# Threshold alternating current for plastic cycling of a metal line

An alternating current heats a metal line twice per period. If the wafer below stays cold, the line cannot expand in its plane, and each temperature swing becomes a stress swing. This tutorial derives the current density above which the line yields in every temperature cycle, and evaluates it for a silver line on a polymer-coated silicon wafer.

## 1. Premises and conventions

Tension is positive. The current density is $j(t)=j_0\sin\omega t$, so $j_0$ is a peak value and $\omega$ is the angular frequency of the current. The temperature rise $\theta(t)$ of the line is measured from the wafer temperature.

The model rests on these premises:

1. **Heat source.** The current density is uniform over the cross-section $A$, and the resistivity $\rho$ is constant.
2. **Heat flow.** The line has one temperature at each instant. It loses heat to the wafer through a thermal resistance times length $R'$, in K m/W. The polymer conducts heat but stores none. The wafer temperature is constant.
3. **Constraint.** The line is wide and long, and the text treats its interior, where the total in-plane strain equals that of the wafer. Section 6 derives how wide the line must be.
4. **Elasticity.** The line is thin with a free top surface, and its in-plane stress is equibiaxial. Its biaxial modulus $M$ and linear expansion coefficient $\alpha$ are constant.
5. **Plasticity.** The line is elastic–perfectly plastic and rate-independent. It yields at $\sigma=+Y$ and at $\sigma=-Y$.

In premise 5, $Y$ equals the uniaxial yield stress if the von Mises criterion holds. For principal stresses $(\sigma,\sigma,0)$ the von Mises stress is

$$
\sqrt{\tfrac12\left[(\sigma-\sigma)^2+(\sigma-0)^2+(0-\sigma)^2\right]}=|\sigma| .
$$

## 2. The temperature swing

Joule heating supplies the power $\rho j^2$ per volume, hence $\rho A j^2$ per length. With the heat capacity $C'$ per length, the energy balance is

$$
C'\frac{d\theta}{dt}+\frac{\theta}{R'}=\rho A j_0^2\sin^2\omega t .
$$

Multiply by $R'$, define the thermal time $\tau=R'C'$, and use $\sin^2\omega t=\tfrac12(1-\cos2\omega t)$:

$$
\tau\frac{d\theta}{dt}+\theta=\theta_m\,(1-\cos 2\omega t),\qquad \theta_m=\tfrac12R'\rho A j_0^2 .
$$

The heat source oscillates at $2\omega$. The homogeneous solution decays as $e^{-t/\tau}$, which leaves the periodic solution

$$
\theta(t)=\theta_m\left[1-\frac{\cos2\omega t+2\omega\tau\sin2\omega t}{1+4\omega^2\tau^2}\right].
$$

To verify it, write $x=2\omega\tau$. The oscillating part of $\theta$ is $-\theta_m(\cos2\omega t+x\sin2\omega t)/(1+x^2)$. Its derivative times $\tau$ is $-\theta_m(-x\sin2\omega t+x^2\cos2\omega t)/(1+x^2)$. The sine terms cancel in the sum, and the cosine terms add to $-\theta_m\cos2\omega t$, as required.

The combination $\cos2\omega t+x\sin2\omega t$ has amplitude $\sqrt{1+x^2}$. The temperature therefore oscillates about $\theta_m$ with amplitude $\theta_m/\sqrt{1+x^2}$. The full range from minimum to maximum is twice this amplitude:

$$
\boxed{\;\Delta\theta=\frac{R'\rho A j_0^2}{\sqrt{1+4\omega^2\tau^2}}\;}
$$

## 3. The stress swing

Let $\sigma_0$ be the stress at $\theta=0$ before any plastic flow. A later change of the total in-plane strain is the sum of an elastic part $(\sigma-\sigma_0)/M$, a thermal part $\alpha\theta$ and a plastic part $\varepsilon_p$. The wafer temperature is constant, so the wafer does not expand and the sum is zero:

$$
\frac{\sigma-\sigma_0}{M}+\alpha\theta+\varepsilon_p=0
\quad\Longrightarrow\quad
\sigma=\sigma_0-M(\alpha\theta+\varepsilon_p).
$$

The full expansion coefficient $\alpha$ of the line enters. If line and wafer shared the temperature rise $\theta$, the right side of the strain sum would be $\alpha_s\theta$, with $\alpha_s$ the expansion coefficient of the wafer, and the difference $\alpha-\alpha_s$ would take the place of $\alpha$.

While the line remains elastic, $\varepsilon_p$ is constant. A temperature range $\Delta\theta$ then gives the elastic stress range

$$
S=M\alpha\,\Delta\theta .
$$

## 4. When yield recurs in every cycle

Between its extremes the temperature changes monotonically. On heating, the stress falls by $S$ unless it first reaches $-Y$, where it stays while the line flows in compression. On cooling, it rises by $S$ unless it first reaches $+Y$. The stresses at the hot and cold extremes therefore follow the rules

$$
\sigma_{\rm hot}=\max(-Y,\ \sigma_{\rm cold}-S),\qquad
\sigma_{\rm cold}=\min(Y,\ \sigma_{\rm hot}+S),
$$

where each rule takes the stress at the preceding extreme.

**Case $S\le2Y$.** Start at a hot extreme.

- If $\sigma_{\rm hot}+S\le Y$, cooling is elastic. The next heating retraces the same path, and no further flow occurs.
- If $\sigma_{\rm hot}+S>Y$, the line flows once in tension and reaches $\sigma_{\rm cold}=Y$. The next heating ends at $Y-S\ge-Y$ without flow, and the next cooling returns to $Y$ without flow.

In both cases plastic flow stops. The initial stress $\sigma_0$ and the mean temperature rise affect the first flow events, but not this conclusion.

**Case $S>2Y$.** Every hot extreme has $\sigma_{\rm hot}\ge-Y$, so $\sigma_{\rm hot}+S>Y$. Cooling causes tensile flow and ends at $+Y$. Because $Y-S<-Y$, the next heating causes compressive flow and ends at $-Y$. The sequence repeats in every temperature cycle.

The condition for plastic cycling is thus $S>2Y$. The factor 2 arises because the stress must cross the whole elastic interval from $+Y$ to $-Y$.

The plastic strain follows from the stress equation of Section 3. During one heating stroke in the second case, the stress changes by $-2Y$:

$$
-2Y=-M(\alpha\Delta\theta+\Delta\varepsilon_p)
\quad\Longrightarrow\quad
|\Delta\varepsilon_p|=\alpha\Delta\theta-\frac{2Y}{M}.
$$

Cooling reverses this strain. One current period contains two temperature cycles, hence four plastic strokes.

## 5. The threshold current density

Insert $\Delta\theta$ from Section 2 into $M\alpha\Delta\theta>2Y$ and solve for $j_0^2$:

$$
\boxed{\;j_0^2>j_{\rm th}^2=\frac{2Y\sqrt{1+4\omega^2\tau^2}}{M\alpha\,\rho A R'}\;}
$$

The corresponding root-mean-square threshold is $j_{\rm th}/\sqrt2$.

Since $\Delta\theta\propto j_0^2$ at fixed frequency, a current density $j_0=n\,j_{\rm th}$ with $n>1$ gives $\alpha\Delta\theta=2Yn^2/M$. The plastic strain per stroke is then

$$
|\Delta\varepsilon_p|=\frac{2Y}{M}\,(n^2-1).
$$

**Wide line on a polymer layer.** Let the line have width $b$, thickness $h$ and volumetric heat capacity $c$. Let the polymer have thickness $h_p$ and thermal conductivity $k_p$. For heat flow straight down through the polymer,

$$
A=bh,\qquad R'=\frac{h_p}{k_pb},\qquad AR'=\frac{h\,h_p}{k_p},\qquad \tau=cAR'=\frac{c\,h\,h_p}{k_p}.
$$

The width cancels from the threshold current density. Two limits follow:

$$
\omega\tau\to0:\quad j_{\rm th}^2\to\frac{2Yk_p}{M\alpha\rho\,h\,h_p},
\qquad\qquad
\omega\tau\to\infty:\quad \frac{j_{\rm th}^2}{\omega}\to\frac{4Yc}{M\alpha\rho}.
$$

At low frequency, a thicker polymer lowers the threshold because it raises the thermal resistance. At high frequency, the heat capacity of the line limits the temperature swing, and the polymer drops out of the threshold.

## 6. Two quantities for a silver line on polymer

### Biaxial modulus of a (111)-textured line

The silver grains are assumed to have a $\langle111\rangle$ axis along the film normal $\mathbf n=(1,1,1)/\sqrt3$. Let the elastic strain be $\varepsilon$ in every in-plane direction and $\varepsilon+d$ along $\mathbf n$. In the cube axes the strain tensor is $\varepsilon_{ij}=\varepsilon\,\delta_{ij}+d\,n_in_j$. Each diagonal component is $\varepsilon+d/3$, and each off-diagonal component is $d/3$.

With $K=C_{11}+2C_{12}$, cubic elasticity gives equal diagonal stresses $s$ and equal off-diagonal stresses $t$:

$$
s=K\left(\varepsilon+\frac d3\right),\qquad t=\frac{2C_{44}d}{3}.
$$

The normal stress along $\mathbf n$ is $s+2t$. It vanishes at the free surface, so

$$
K\varepsilon+\frac{K+4C_{44}}{3}\,d=0
\quad\Longrightarrow\quad
d=-\frac{3K\varepsilon}{K+4C_{44}}.
$$

The stress in any direction perpendicular to $\mathbf n$ is $s-t$. Since $s=-2t$, it equals $-3t=-2C_{44}d$. Division by $\varepsilon$ gives

$$
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
$$

### Width needed for the constraint

The polymer can shear, so the edges of the line can move. Let $x$ run across the width from the centre, and let $u(x)$ be the displacement of the line relative to the wafer. The polymer is modelled as a layer that carries shear alone, with shear modulus $G_p$. It exerts the traction $G_pu/h_p$ against the displacement. Force balance on the line reads

$$
h\frac{d\sigma_x}{dx}=\frac{G_pu}{h_p}.
$$

For an elastic temperature change $\Delta\theta$, the stress change across the width is $\sigma_x=Bu'-M\alpha\Delta\theta$. Here $B$ is the stiffness for stretch across the width at fixed length, with the top surface free. Substitution gives $u''=u/\ell^2$ with $\ell^2=Bhh_p/G_p$. The solution that is odd in $x$ and has $\sigma_x=0$ at $x=\pm b/2$ yields

$$
\sigma_x=-M\alpha\Delta\theta\left[1-\frac{\cosh(x/\ell)}{\cosh(b/2\ell)}\right].
$$

At the centre, the stress misses its fully constrained value by the fraction $1/\cosh(b/2\ell)$. The strain $u'(0)$ contains the same factor, so both in-plane stresses tend to $-M\alpha\Delta\theta$ as $b/\ell$ grows.

An upper bound on $B$ suffices. A free surface lets the out-of-plane strains take the values that minimise the elastic energy. Setting these strains to zero cannot lower the energy. Hence $B$ cannot exceed the stiffness for a pure stretch along the in-plane unit vector $\mathbf m$:

$$
B\le C_{11}\sum_i m_i^4+(2C_{12}+4C_{44})\sum_{i<j}m_i^2m_j^2 .
$$

In the (111) plane $\sum_i m_i=0$ and $\sum_i m_i^2=1$, which give $\sum_{i<j}m_im_j=-\tfrac12$. Squaring this sum gives $\sum_{i<j}m_i^2m_j^2=\tfrac14$, because the cross terms equal $2m_1m_2m_3\sum_i m_i=0$. It follows that $\sum_i m_i^4=1-2\cdot\tfrac14=\tfrac12$, and

$$
B\le B_{\max}=\frac{C_{11}+C_{12}}{2}+C_{44}
$$

for every in-plane direction. Using $B_{\max}$ overestimates $\ell$ and thus gives an upper bound on the missing fraction.

## 7. Numerical illustration: silver line on polymer-coated silicon

The elastic constants are compiled room-temperature values listed by Blaschke. The expansion coefficient is a compiled value at 293 K from Kaye and Laby Online (NPL). The entries marked "assumed" are parameters of the model.

| Quantity | Value | Status |
|---|---|---|
| $C_{11}$, $C_{12}$, $C_{44}$ of Ag | 123.99, 93.67, 46.12 GPa | compiled |
| $\alpha$ of Ag | 18.9 ppm/K | compiled |
| Line thickness $h$ | 200 nm | given |
| Line width $b$ | 0.1 mm | given |
| Polymer thickness $h_p$ | 2000 nm | given |
| Current frequency $\omega/2\pi$ | 100 Hz | given |
| Yield stress $Y$ | 100 MPa | assumed |
| Line resistivity $\rho$ | 3 × 10⁻⁸ Ω m | assumed |
| Line heat capacity $c$ | 2.5 × 10⁶ J/(m³ K) | assumed |
| Polymer conductivity $k_p$ | 0.2 W/(m K) | assumed |
| Polymer shear modulus $G_p$ | 1 GPa | assumed |

**Step 1: modulus and constraint.** The (111) formula gives $M=$ 174 GPa. The bound on the stiffness gives $\ell\le$ 7870 nm. At the centre of the line, the stress across the width misses its constrained value by at most 0.35 %.

**Step 2: critical temperature range.** Setting $M\alpha\Delta\theta=2Y$ gives

$\Delta\theta_{\rm th}=2Y/(M\alpha)=$ 60.9 K.

**Step 3: thermal quantities.** The resistance times length is $R'=$ 0.100 K m/W, and the thermal time is $\tau=$ 5.00 × 10⁻⁶ s. The frequency factor $\sqrt{1+4\omega^2\tau^2}$ exceeds 1 by 2.0 × 10⁻⁵.

The premise that the polymer stores no heat can be tested within the formula. Take an assumed polymer heat capacity of 1.5 × 10⁶ J/(m³ K), and add the whole of it to that of the line when computing $\tau$. The threshold current density then rises by 0.047 %.

**Step 4: threshold.** The boxed formula of Section 5 gives

$j_{\rm th}=$ **3.19 × 10⁶ A/cm²** (peak), or 2.25 × 10⁶ A/cm² (root mean square).

The peak current in the line is $j_{\rm th}A=$ 0.637 A, and the mean temperature rise is 30.5 K.

**Step 5: above the threshold.** At 1.2 times $j_{\rm th}$, the temperature range is 87.7 K. Each heating or cooling stroke then produces a plastic strain of magnitude 0.0506 %, and the stress alternates between $-Y$ and $+Y$. These current densities and strains are results for the model line with the assumed parameters above.

The plot below shows the peak threshold current density against the current frequency for polymer thicknesses of 500 nm and 2000 nm, together with the high-frequency limit of Section 5. All other parameters keep the values of the table, and the polymer stores no heat, as in premise 2. At low frequency the curves are flat and the thicker polymer gives the lower threshold, while at high frequency both curves approach the common limit.

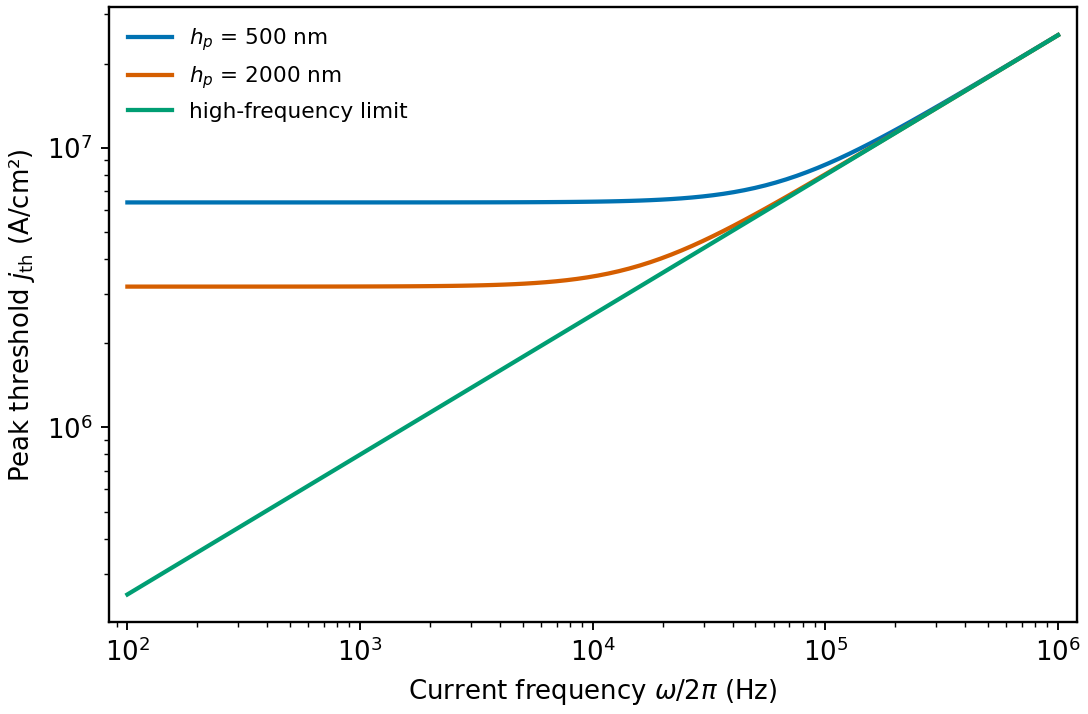

